## Sheet resistance and junction leakage from three probe spacings

A zinc-diffused p-type layer lies on n-type InGaAs at 450 K. Three collinear four-point arrays, each with equal spacing $s_i$, are placed on it in turn. A current $I$ of 0.01 mA enters at the first probe and leaves at the fourth, and $V$ is the voltage of the second probe minus that of the third. The readings below are made for this exercise and rounded as data are.

| Array | $s_i$ (mm) | $R_i=V/I$ (Ω) |
|---|---|---|
| 1 | 0.50 | 25.33 |
| 2 | 1.00 | 23.98 |
| 3 | 2.00 | 20.63 |

Each reading has a standard uncertainty of 0.02 Ω, rounding included. The scale of each array has a fractional standard uncertainty of 0.2 percent. All these errors are independent.

**Problem.** Find the sheet resistance $R_s$ of the layer and the conductance per area $G$ of the junction, with their uncertainties. Use arrays 1 and 3 for the inference and array 2 as a test.

### The model

The layer is a uniform, laterally unbounded sheet with point contacts. The substrate is a floating equipotential, and $\phi$ denotes the sheet potential relative to it. The junction current per area is $G\phi$. The sheet current per width is $-\nabla\phi/R_s$, so charge conservation away from the contacts gives

$$\nabla^2\phi=\frac{\phi}{L^2},\qquad L=\frac{1}{\sqrt{R_sG}} .$$

The radial solution that decays at large $r$ is $A\,K_0(r/L)$. Near a contact that injects $I$, the sheet current through a small circle must equal $I$. Since $K_0'=-K_1$ and $tK_1(t)\to1$ as $t\to0$, this condition gives $A=IR_s/2\pi$. The whole injected current crosses the junction, because

$$\int_0^\infty G\phi\,2\pi r\,dr=IR_sGL^2\int_0^\infty tK_0(t)\,dt=I .$$

The extracting contact draws the same current back, so the net substrate current is zero, as a floating substrate requires.

Superposition gives the second probe the potential $(IR_s/2\pi)[K_0(s/L)-K_0(2s/L)]$ and the third probe its negative. Hence

$$\frac VI=\frac{R_s}{\pi}f(x),\qquad f(x)=K_0(x)-K_0(2x),\qquad x=\frac sL .$$

For small $x$, let $\ell=\ln(2/x)-\gamma$, where $\gamma$ is Euler's constant. Then

$$K_0(x)=\ell+\frac{x^2}{4}(\ell+1)+O(x^4\ln x),$$

$$K_0(2x)=\ell-\ln2+x^2(\ell-\ln2+1)+O(x^4\ln x).$$

Without leakage $f=\ln2$. Subtraction therefore gives the fractional error of the leakage-free formula $R_s=\pi R/\ln2$:

$$\frac{f(x)}{\ln2}-1=-\frac{x^2}{\ln2}\left[\frac34(\ell+1)-\ln2\right]+O(x^4\ln x).$$

### Why two spacings determine both parameters

The ratio of two readings eliminates $R_s$:

$$\frac{R_3}{R_1}=\frac{f(\kappa x_1)}{f(x_1)},\qquad \kappa=\frac{s_3}{s_1}>1 .$$

To show that this equation has one root, write $f(x)=\int_x^{2x}K_1(t)\,dt$ and use

$$tK_1(t)=\int_0^\infty e^{-v-t^2/4v}\,dv .$$

With $x=e^u$, $t=e^{u+y}$ and $v=e^w$,

$$f(e^u)=\int_0^{\ln2}\!dy\int_{-\infty}^{\infty}\!dw\;\exp\left[w-e^w-\tfrac14e^{2(u+y)-w}\right].$$

The exponent is jointly concave in $u,y,w$. By Prékopa's theorem, $\ln f(e^u)$ is then concave in $u$. It is also analytic, and it is not a straight line, since $f\to\ln2$ as $x\to0$ and $f\to0$ as $x\to\infty$. Its slope therefore decreases strictly. The negative of that slope is

$$D(x)=-\frac{d\ln f}{d\ln x}=\frac{xK_1(x)-2xK_1(2x)}{K_0(x)-K_0(2x)},$$

which increases strictly with $x$. Consequently

$$\frac{d}{d\ln x}\ln\frac{f(\kappa x)}{f(x)}=D(x)-D(\kappa x)<0 .$$

The ratio falls from 1 at $x\to0$ to 0 at $x\to\infty$, so each measured ratio between 0 and 1 corresponds to one $x_1$.

### Inversion

The measured ratio is $R_3/R_1=$ 0.8144. The root is $x_1=$ 0.09997, and thus

$$L=\frac{s_1}{x_1},\qquad R_s=\frac{\pi R_1}{f(x_1)},\qquad G=\frac1{R_sL^2}.$$

These formulas give $L=$ 5.00 mm, $R_s=$ 118.0 Ω per square and $G=$ 33.9 mS/cm².

The leakage-free formula would instead give 114.8 Ω per square from array 1 and 93.5 Ω per square from array 3. At the inferred $L$, the errors of that formula compare with the small-$x$ expression as follows.

| Array | $x_i$ | Error from $f$ (%) | Small-$x$ expression (%) |
|---|---|---|---|
| 1 | 0.100 | −2.71 | −2.70 |
| 3 | 0.400 | −20.8 | −19.2 |

The inversion uses the full function $f$, so the truncation of the series does not enter the inferred parameters.

### How errors carry through

Let $D_i=D(s_i/L)$. Differentiating $R_i=(R_s/\pi)f(s_i/L)$ gives, to first order,

$$\frac{\delta R_s}{R_s}+D_i\frac{\delta L}{L}=\varepsilon_i,\qquad
\varepsilon_i=\frac{\delta R_i}{R_i}+D_i\frac{\delta s_i}{s_i}.$$

Solving the equations for arrays 1 and 3 yields

$$\frac{\delta L}{L}=\frac{\varepsilon_3-\varepsilon_1}{D_3-D_1},\qquad
\frac{\delta R_s}{R_s}=\frac{D_3\varepsilon_1-D_1\varepsilon_3}{D_3-D_1}.$$

Since $\delta G/G=-\delta R_s/R_s-2\,\delta L/L$,

$$\frac{\delta G}{G}=\frac{(2-D_3)\varepsilon_1-(2-D_1)\varepsilon_3}{D_3-D_1}.$$

Let $u_i$ be the standard uncertainty of $\varepsilon_i$, $u_R$ that of a reading and $u_s$ the fractional one of a spacing. Independence gives $u_i^2=(u_R/R_i)^2+D_i^2u_s^2$, and the squares of the terms in each numerator add:

$$\frac{u(L)}{L}=\frac{\sqrt{u_1^2+u_3^2}}{D_3-D_1},\qquad
\frac{u(R_s)}{R_s}=\frac{\sqrt{D_3^2u_1^2+D_1^2u_3^2}}{D_3-D_1},$$

$$\frac{u(G)}{G}=\frac{\sqrt{(2-D_3)^2u_1^2+(2-D_1)^2u_3^2}}{D_3-D_1}.$$

Here $D_1=$ 0.0447 and $D_3=$ 0.335. The fractional standard uncertainties are 0.49 percent for $L$, 0.093 percent for $R_s$ and 0.91 percent for $G$.

The two parameters respond differently when both spacings shrink at fixed $\kappa$. The small-$x$ expansion gives $D(\kappa x)/D(x)\to\kappa^2$ while both values tend to zero. The factor $1/(D_3-D_1)$ in $\delta L/L$ then diverges, whereas the coefficients of $\varepsilon_1$ and $\varepsilon_3$ in $\delta R_s/R_s$ tend to $\kappa^2/(\kappa^2-1)$ and $-1/(\kappa^2-1)$. Short spacings thus retain the information on $R_s$ and lose that on $G$.

### Test with the second array

The inferred parameters predict $R_2=$ 23.97 Ω. The error of the logarithmic difference between reading and prediction is

$$\varepsilon_2-\frac{D_3-D_2}{D_3-D_1}\varepsilon_1-\frac{D_2-D_1}{D_3-D_1}\varepsilon_3 .$$

Its standard uncertainty is 0.11 percent. The difference found is 0.036 percent, which is smaller in magnitude, so the third reading agrees with the model.

Probe spacing $s$ is varied in the plot of $V/I$, with $R_s=$ 118.0 Ω per square and $L=$ 5.00 mm held at their inferred values. The curve approaches the leakage-free value $R_s\ln2/\pi$ at short spacings and falls towards zero at long ones. Arrays 1 and 3 fix the curve, and the reading of array 2 falls on it at the scale of the plot.

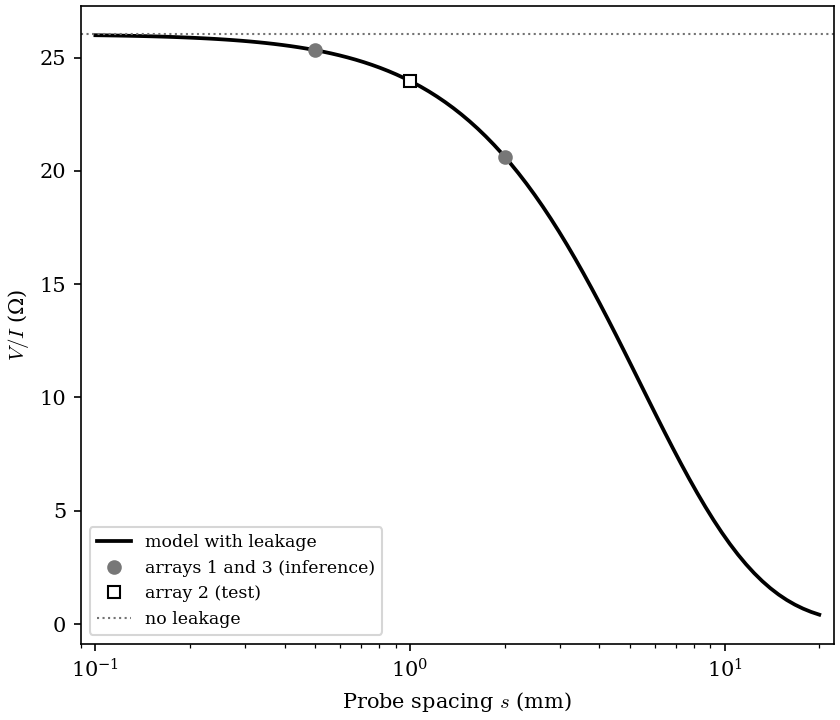

### Junction current and linearity

For a junction law $J=J_s[\exp(q\phi/nk_BT)-1]$, with $q$ the elementary charge and an assumed ideality factor $n=$ 1, the slope at $\phi=0$ gives

$$J_s=\frac{nk_BT}{q}G=\text{1.31 mA/cm}^2 .$$

Outside circles of assumed radius $a=$ 0.02 mm around the current contacts, the linear solution obeys $|\phi|\le(IR_s/2\pi)K_0(a/L)$, which is 1.06 mV. With $z=q\phi/nk_BT$ and $z_m$ its largest magnitude under this bound, the power series of the exponential gives

$$\left|\frac{e^z-1}{z}-1\right|\le\frac{e^{z_m}-1}{z_m}-1 .$$

The right side is 1.4 percent. This bounds the fractional departure of the local junction current from $G\phi$ when the junction law is evaluated on the linear solution outside those circles.